# Apparent current exponent near the Blech threshold

## Statement

An Al(Cu) segment of length $L$ lies between two tungsten vias and carries a current density of magnitude $j$. Under premises 1 to 6 below, a void at the cathode end grows steadily when $j$ exceeds the threshold

$$j_c=\frac{\Omega\,\sigma_c}{Z e\rho L},$$

and the growth-limited lifetime is

$$t(j)=\frac{A}{j-j_c},\qquad A=\frac{\ell_f\,k_BT}{D\,Ze\rho},\qquad j>j_c .$$

Black's equation is $t=C\,j^{-n}\exp(E/k_BT)$. At fixed temperature its exponent is minus the slope of $\ln t$ against $\ln j$. The lifetime above therefore has the local, or apparent, exponent

$$\boxed{\,n(j)=-\frac{d\ln t}{d\ln j}=\frac{j}{j-j_c}=1+\frac{j_c}{j-j_c}\,}$$

It falls towards 1 for $j\gg j_c$ and diverges as $j\to j_c$ from above. Two consequences hold for a least-squares Black fit to lifetimes that obey this law:

- **Fitted exponent.** It lies between $n(j_{\max})$ and $n(j_{\min})$, where $j_{\min}$ and $j_{\max}$ are the lowest and highest test currents. It tends to the local exponent when the test range shrinks to a point above $j_c$.
- **Extrapolation.** Below the test range, but above $j_c$, the fitted line gives a shorter lifetime than the law itself.

## Conventions and premises

The coordinate $x$ runs from the cathode end, $x=0$, where electrons enter the segment, to the anode end, $x=L$. The hydrostatic stress $\sigma$ is positive in tension. The elementary charge $e$ and the effective charge number $Z$ are both positive magnitudes. The resistivity is $\rho$, the atomic volume $\Omega$ and the effective atomic diffusivity $D$. The atomic flux $J$ is positive towards the anode.

1. The electron wind exerts the force $Ze\rho j$ on each atom, directed towards the anode. The stress contributes $-\Omega\sigma$ to the chemical potential of an atom.
2. $T$, $D$, $Z$, $\rho$ and $\Omega$ are uniform along the segment and independent of $j$ and of time. The single diffusivity $D$ represents the alloy.
3. The tungsten vias pass no metal atoms of the segment.
4. A void spans the full cross-section at the cathode end, and its surface is free of stress: $\sigma(0)=0$.
5. The anode end is closed as long as its compressive stress is below a ceiling $\sigma_c$. At the ceiling it yields, and arriving metal is extruded at the constant stress $\sigma(L)=-\sigma_c$.
6. The lifetime is counted from the moment the stress profile has become steady. It ends when the void has lengthened by $\ell_f$, a length independent of $j$. The distance over which the stress falls is taken as $L$ throughout this growth.

## Proof

### Step 1: the flux

The force that stress exerts on an atom is minus the gradient of its chemical potential, hence $+\Omega\,\partial\sigma/\partial x$. With $1/\Omega$ atoms per volume and the mobility $D/k_BT$ from the Einstein relation,

$$J=\frac{D}{\Omega k_BT}\left(Ze\rho j+\Omega\frac{\partial\sigma}{\partial x}\right).$$

In a steady profile no metal accumulates inside the segment, so $J$ does not depend on $x$. Every other quantity in the equation is uniform by premise 2. The stress gradient is therefore uniform too, and $\sigma$ is linear in $x$.

### Step 2: the threshold

Suppose first that the anode end stays closed. Then $J(L)=0$, and since $J$ is uniform it vanishes everywhere. With $\sigma(0)=0$ this gives

$$\sigma(x)=-\frac{Ze\rho j}{\Omega}\,x,\qquad |\sigma(L)|=\frac{Ze\rho jL}{\Omega}.$$

This state is compatible with a closed end if $|\sigma(L)|<\sigma_c$, which is the condition $j<j_c$ with the $j_c$ stated above. The void then has a steady length. At $j=j_c$ the stress just reaches the ceiling and the flux is still zero.

For $j>j_c$ a closed end would need a compressive stress above $\sigma_c$, which premise 5 excludes. The end yields, $\sigma(L)=-\sigma_c$, and the uniform gradient is $-\sigma_c/L$.

### Step 3: the lifetime

Each atom that leaves the void surface adds $\Omega$ to the void volume. The void therefore lengthens at the rate $v=\Omega J$. Inserting the gradient for $j>j_c$ gives

$$v=\frac{D}{k_BT}\left(Ze\rho j-\frac{\Omega\sigma_c}{L}\right)=\frac{D\,Ze\rho}{k_BT}\,(j-j_c).$$

This rate is constant in time, so $t=\ell_f/v=A/(j-j_c)$.

The same law holds for medians. Let $D$ and $\ell_f$ vary from segment to segment, with a distribution independent of $j$, while $j_c$ is common to all. At each current the lifetimes are the values of $A$ multiplied by the positive number $1/(j-j_c)$. Hence $t_{50}=A_{50}/(j-j_c)$, where the subscript 50 marks the median.

### Step 4: the local exponent

Taking the logarithm gives $\ln t=\ln A-\ln(j-j_c)$. Since $A$ and $j_c$ do not depend on $j$,

$$n=-j\,\frac{d\ln t}{dj}=\frac{j}{j-j_c}.$$

Solving for the threshold gives $j_c=j\,(1-1/n)$, so a local exponent measured at a known current fixes $j_c$ within this model.

With $u=\ln(j/j_c)>0$ the exponent reads $n=1/(1-e^{-u})$, and differentiation gives

$$\frac{dn}{du}=-\frac{e^{-u}}{(1-e^{-u})^2}=-n(n-1)<0 .$$

The exponent thus decreases strictly with current.

### Step 5: what a fit over several currents returns

Let $x_i=\ln(j_i/j_c)$ and $y_i=\ln t_i$ for $N$ test currents above $j_c$, at least two of them distinct; here $x_i$ denotes a logarithm, not a position. The lifetimes $t_i$ are expressed in one fixed time unit. The least-squares line has slope $-n_{\rm fit}$, with

$$n_{\rm fit}=-\frac{\sum_i(x_i-\bar x)(y_i-\bar y)}{\sum_i(x_i-\bar x)^2}.$$

Expanding the double sum over all pairs gives

$$\sum_{i<k}(x_k-x_i)(y_k-y_i)=N\sum_i x_iy_i-\sum_i x_i\sum_k y_k=N\sum_i(x_i-\bar x)(y_i-\bar y).$$

The same identity with $y$ replaced by $x$ treats the denominator. The factor $N$ cancels, and

$$n_{\rm fit}=\frac{\sum_{i<k}(x_k-x_i)^2\,n_{ik}}{\sum_{i<k}(x_k-x_i)^2},\qquad n_{ik}=-\frac{y_k-y_i}{x_k-x_i}=\frac{1}{x_k-x_i}\int_{x_i}^{x_k}n\,du .$$

Pairs with equal currents have zero weight and are omitted. Each $n_{ik}$ is the mean of the local exponent over an interval of $\ln j$, and $n_{\rm fit}$ is a weighted mean of these means with positive weights. Because $n$ decreases strictly,

$$n(j_{\max})<n_{\rm fit}<n(j_{\min}).$$

If all test currents approach one value $j_0>j_c$, both bounds approach $n(j_0)$, and so does $n_{\rm fit}$.

For two currents $j_1<j_2$ the integral gives

$$n_{12}=\frac{\ln[(j_2-j_c)/(j_1-j_c)]}{\ln(j_2/j_1)} .$$

With $j_2$ fixed and $j_1\to j_c$, the denominator tends to the finite value $\ln(j_2/j_c)$ while the numerator grows as $-\ln(j_1-j_c)$. The fitted exponent then diverges logarithmically, whereas the local exponent at $j_1$ diverges as $j_c/(j_1-j_c)$.

### Step 6: extrapolation to lower current

As a function of $u$, the curve $f=\ln t$ has $f'=-n$ and $f''=n(n-1)>0$, so it is strictly convex. Let $r$ be $f$ minus the fitted line. Then $r$ is strictly convex as well and has at most two zeros.

With two distinct test currents, the line passes through the lifetimes at both, and $r$ vanishes there. With three or more, the values $r_i$ at the data cannot all be zero. The least-squares conditions are $\sum_i r_i=0$ and $\sum_i x_ir_i=0$.

- If the $r_i$ had no change of sign, the first condition would make them all zero.
- If they had one change of sign, at some $x^*$, all products $(x_i-x^*)r_i$ would share one sign. Their sum is zero by the two conditions, so each product would vanish. The first condition would then again make every $r_i$ zero.

Hence $r$ changes sign at least twice within the test range, and its two zeros lie there. A strictly convex function is positive outside its two zeros. So $r>0$ below the test range, and the fitted line gives a shorter lifetime than $A/(j-j_c)$. This completes the proof.

## Numerical illustration

Take a model Al(Cu) segment of length 20 µm between tungsten vias at 523 K. Its assumed parameters are:

- atomic volume $\Omega$ = 0.017 nm³
- effective charge number $Z$ = 4
- resistivity $\rho$ = 5 × 10⁻⁸ Ω m
- stress ceiling $\sigma_c$ = 200 MPa
- effective diffusivity $D$ = 10⁻¹² cm²/s
- void growth to failure $\ell_f$ = 500 nm

The threshold is

$$j_c=\frac{\Omega\sigma_c}{Ze\rho L},$$

which evaluates to 5.31 × 10⁵ A/cm². Three test currents give the following lifetimes and local exponents.

| $j$ (A/cm²) | $t$ (hours) | $n=j/(j-j_c)$ |
|---|---|---|
| 10⁶ | 66.7 | 2.13 |
| 1.4 × 10⁶ | 36.0 | 1.61 |
| 2 × 10⁶ | 21.3 | 1.36 |

A least-squares Black fit to the three lifetimes returns $n_{\rm fit}$ = 1.64, between the local exponents at the highest and lowest test currents.

Now lower the current to 6 × 10⁵ A/cm² at the same temperature. This is still above the threshold, and the local exponent there is 8.64. The fitted line predicts a lifetime of 151 hours, while the growth law gives 451 hours, longer by a factor of 2.98. These lifetimes and exponents belong to the model segment with the parameters assumed above.

The plot below shows the lifetime against current density on logarithmic axes, from the growth law and from the Black line fitted at the three test currents, with $T$ = 523 K, $L$ = 20 µm and the other parameters held at their assumed values. Within the test range the two lie close together. Towards lower current the growth law bends upwards, away from the fitted line, as $j$ approaches $j_c$.

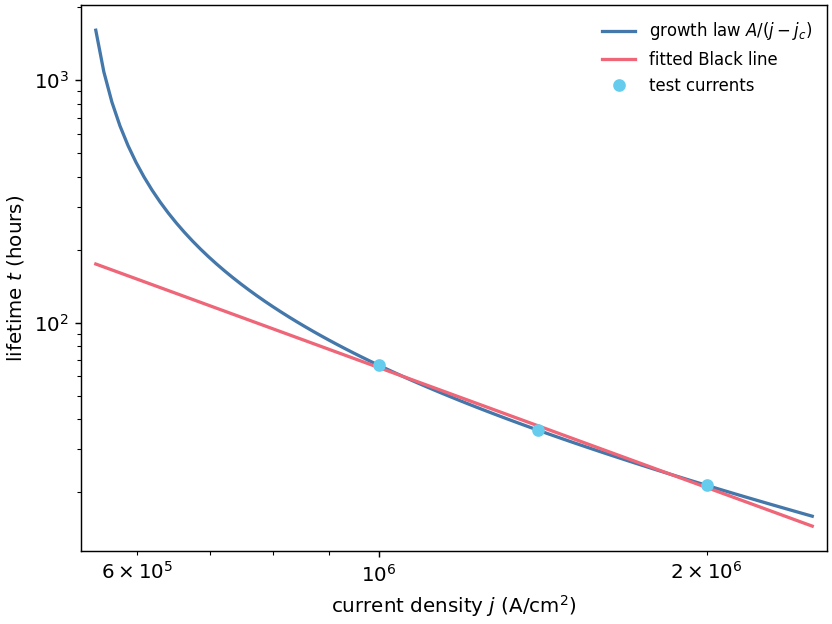

